Dear colleague,

In a doped wire depleted from its surface, the radius of the conducting core follows from the band bending once the core is given a sharp edge. That edge is the assumption I want to examine here. At a finite temperature the electron density falls smoothly, and to leading order the smoothing adds $k_BT/q$ to the band bending that belongs to a given core.

**Model and conventions.** The wire is long, circular and n-type, with radius $R$, uniform and fully ionised donors of density $N$, no holes, and a scalar permittivity $\varepsilon_s$. The elementary charge $q$ is positive. The band bending $\psi(r)\ge 0$ is the upward shift of the conduction band edge, divided by $q$, from its level in neutral material, and $\psi_s=\psi(R)$. The Fermi level is flat across the section.

**The result with a sharp edge.** Let the electron density be $N$ for $r<r_d$ and zero for $r_d<r<R$. Poisson's equation in the depleted shell is

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qN}{\varepsilon_s}.$$

The neutral core has no field, so $\psi'(r_d)=0$, and one integration gives

$$\frac{d\psi}{dr}=\frac{qN}{2\varepsilon_s}\left(r-\frac{r_d^2}{r}\right).$$

A second integration, from $r_d$ to $R$ with $\psi(r_d)=0$, gives

$$\psi_s=\frac{qN}{4\varepsilon_s}\left[R^2-r_d^2-2r_d^2\ln\frac{R}{r_d}\right].\tag{1}$$

As $r_d\to0$ the bracket tends to $R^2$, so the sharp-edge model reaches full depletion at

$$\psi_{\rm full}=\frac{qNR^2}{4\varepsilon_s}.$$

**Where the assumption enters.** It enters in the source term of Poisson's equation, which jumps from zero to $qN/\varepsilon_s$ at $r_d$. I now replace the jump by Maxwell–Boltzmann statistics. With $u=q\psi/k_BT$ the electron density is $n=Ne^{-u}$, and

$$u''+\frac{u'}{r}=\frac{1-e^{-u}}{L^2},\qquad L^2=\frac{\varepsilon_sk_BT}{q^2N}.\tag{2}$$

Here $L$ is the Debye length. A smooth profile needs a definition of $r_d$, and I choose the one that counts electrons. The number of electrons per unit length is

$$\lambda=\int_0^R 2\pi r\,n\,dr=\pi r_d^2N.$$

For a sharp edge this is the old $r_d$. Gauss's law then fixes the surface slope at $u'(R)=(R^2-r_d^2)/(2L^2R)$, the same value as in the sharp-edge model with the same $r_d$.

**An identity for the difference.** Multiply (2) by $u'$ and integrate from the axis to the surface. With $F(u)=u-1+e^{-u}$ and $u_0=u(0)$,

$$F(u_s)-F(u_0)=L^2\left[\frac{u'(R)^2}{2}+\int_0^R\frac{u'^2}{r}\,dr\right].$$

Let $v(r)$ be the sharp-edge band bending in units of $k_BT/q$. Its source is zero inside $r_d$ and $1/L^2$ outside, so the same operation gives

$$v_s=L^2\left[\frac{v'(R)^2}{2}+\int_0^R\frac{v'^2}{r}\,dr\right].$$

The surface slopes are equal. Subtraction leaves

$$u_s-v_s=1-e^{-u_s}+F(u_0)+L^2\int_0^R\frac{u'^2-v'^2}{r}\,dr.\tag{3}$$

No approximation has been made between (2) and (3).

**The first correction.** Now take $L\ll r_d$ and $L\ll R-r_d$. Then $e^{-u_s}$ is exponentially small. Near the axis $u$ is small and (2) becomes linear, with the regular solution $u_0I_0(r/L)$, where $I_0$ is a modified Bessel function. This solution grows exponentially towards the edge, where $u$ is of order one, so $u_0$ and $F(u_0)$ are exponentially small too.

In the last term of (3), the slopes $u'$ and $v'$ differ within a layer a few $L$ wide around $r_d$. There both are of order $1/L$, and $1/r$ is close to $1/r_d$. The term is therefore of order $L^2\cdot L^{-2}\cdot L/r_d=L/r_d$. What remains at leading order is $u_s-v_s=1$, or

$$\psi_s=\frac{qN}{4\varepsilon_s}\left[R^2-r_d^2-2r_d^2\ln\frac{R}{r_d}\right]+\frac{k_BT}{q}.\tag{4}$$

The added term contains neither the radius nor the doping. It equals the pressure $Nk_BT$ of the electrons in the core divided by their charge density $qN$ in magnitude.

**The next term.** The layer integral also gives the size of what (4) leaves out. To leading order the layer is planar. Put $x=r-r_d$ and $s=Lu'$. Equation (2) without $u'/r$ integrates to $s=\sqrt{2F(u)}$, so that $s\,ds=(1-e^{-u})\,du$. The electron count makes $s=x/L$ beyond the layer, while the sharp edge has $v'=x/L^2$ for $x>0$. Up to a point beyond the layer, where $u=U$,

$$\int u'^2dx=\frac1L\int_0^U s\,du,\qquad \int v'^2dx=\frac1L\int_0^U s\,(1-e^{-u})\,du.$$

The difference converges as $U$ grows. Multiplied by $L^2/r_d$ it contributes $KL/r_d$ to $u_s-v_s$, with

$$K=\int_0^\infty e^{-u}\sqrt{2(u-1+e^{-u})}\;du.$$

Numerically $K$ is 0.775. The thermal addition to (1) is thus

$$\frac{k_BT}{q}\left[1+K\frac{L}{r_d}+O\!\left(\frac{L^2}{r_d^2}\right)\right].\tag{5}$$

**A check with a closed solution.** The same steps work if the net charge fraction $1-e^{-u}$ is replaced by $f(u)=\min(u,1)$. The leading constant becomes $\int_0^\infty(1-f)\,du=1/2$. Where $u<1$ one has $s=u$, so $K$ becomes $\int_0^1u(1-u)\,du=1/6$.

This law can be solved in the cylinder. If $u$ reaches 1 at radius $a$, then inside $a$

$$u=\frac{I_0(r/L)}{I_0(a/L)},\qquad r_d^2=a^2-2aL\,\frac{I_1(a/L)}{I_0(a/L)}.$$

For $a/L$ = 200, the closed solution gives $(u-v-1/2)\,r_d/L$ = 0.1667 at $r=a$, against the predicted 0.1667. This tests both the leading constant and the curvature term.

**What changes at a fixed band bending.** Suppose the surface fixes $\psi_s$. The derivative of (1) is

$$\frac{d\psi_s}{dr_d}=-\frac{qN}{\varepsilon_s}\,r_d\ln\frac{R}{r_d}.$$

The thermal term takes $k_BT/q$ out of the band bending available to the depleted shell, so to first order the core grows by

$$\delta r_d=\frac{L^2}{r_d\ln(R/r_d)},\qquad
\delta\lambda=2\pi r_dN\,\delta r_d=\frac{2\pi\varepsilon_s}{\ln(R/r_d)}\,\frac{k_BT}{q^2}.$$

The factor $2\pi\varepsilon_s/\ln(R/r_d)$ is the capacitance per length of a coaxial capacitor with radii $r_d$ and $R$. The extra electrons are the charge which that capacitor holds at the thermal voltage, divided by $q$.

**Your GaN wire.** The radius is 80 nm, the doping 10¹⁸ cm⁻³ and the temperature 300 K. For the scalar permittivity I use the compiled static dielectric constant along the c axis, 10.4 (Ioffe Institute, 300 K), in every direction of the cross-section. That isotropy is an assumption of the model. The surface band bending is an assumed 1 V. The numbers below belong to this model.

The sharp-edge model would deplete the wire fully at 2.78 V, so the wire is partially depleted. The Debye length is 3.85 nm and the thermal voltage is 25.9 mV, which is 2.6 percent of the band bending. Solving for the core radius at fixed $\psi_s$ gives:

| Thermal addition to (1) | Core radius $r_d$ (nm) | Electrons per nm of length |
|---|---|---|
| none (sharp edge) | 42.59 | 5.699 |
| $k_BT/q$ | 43.15 | 5.849 |
| $(k_BT/q)(1+KL/r_d)$ | 43.19 | 5.859 |

The first correction moves the core radius outward by 0.56 nm and raises the electron count by 2.6 percent. The first-order formula for $\delta r_d$ gives 0.55 nm. The curvature term $KL/r_d$, evaluated at the sharp-edge radius, is 7.0 percent of the leading thermal term.

If the mobility is uniform over the core and independent of $r_d$, the axial conductance is proportional to $\lambda$ and rises by the same percentage as the electron count. Read the other way, a core radius inferred from the conductance and inserted in (1) gives a band bending that is too low by $k_BT/q$ at leading order.

**Can another bias make the correction smaller?** To first order the relative change of the electron count is

$$\frac{\delta\lambda}{\lambda}=\frac{2L^2}{r_d^2\ln(R/r_d)}.$$

The denominator is largest at $r_d=R/\sqrt{e}$, where $e$ is the base of natural logarithms. There the relative change has its minimum, $4e\,(L/R)^2$. For your wire this is 2.5 percent, reached at a core radius of 48.5 nm. By (1) the corresponding sharp-edge band bending is $(1-2/e)\,\psi_{\rm full}$, or 0.736 V. Changing the bias therefore cannot bring the first-order change below this value at the given radius, doping and temperature.

The plot below shows the relative increase of the electron count over the sharp-edge value as the surface band bending varies, with the radius held at 80 nm, the doping at 10¹⁸ cm⁻³ and the temperature at 300 K. Both the first-order formula and the solution that includes the curvature term pass through a shallow minimum. Beyond it they rise towards full depletion and move apart, because $KL/r_d$ grows as the core shrinks.

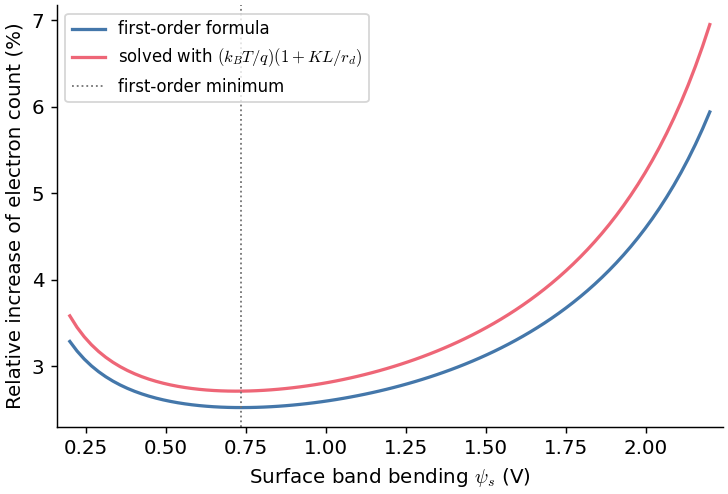

**Full depletion.** Equations (4) and (5) were derived for $L\ll r_d$, so they do not correct $\psi_{\rm full}$, where the sharp-edge core has shrunk to nothing. With $n=Ne^{-u}$ the density stays positive at every finite band bending, and full depletion is then no longer a point at which the electron count reaches zero. In the partially depleted range covered by the derivation, the working rule is to subtract $k_BT/q$ from the surface band bending and then solve (1) for $r_d$.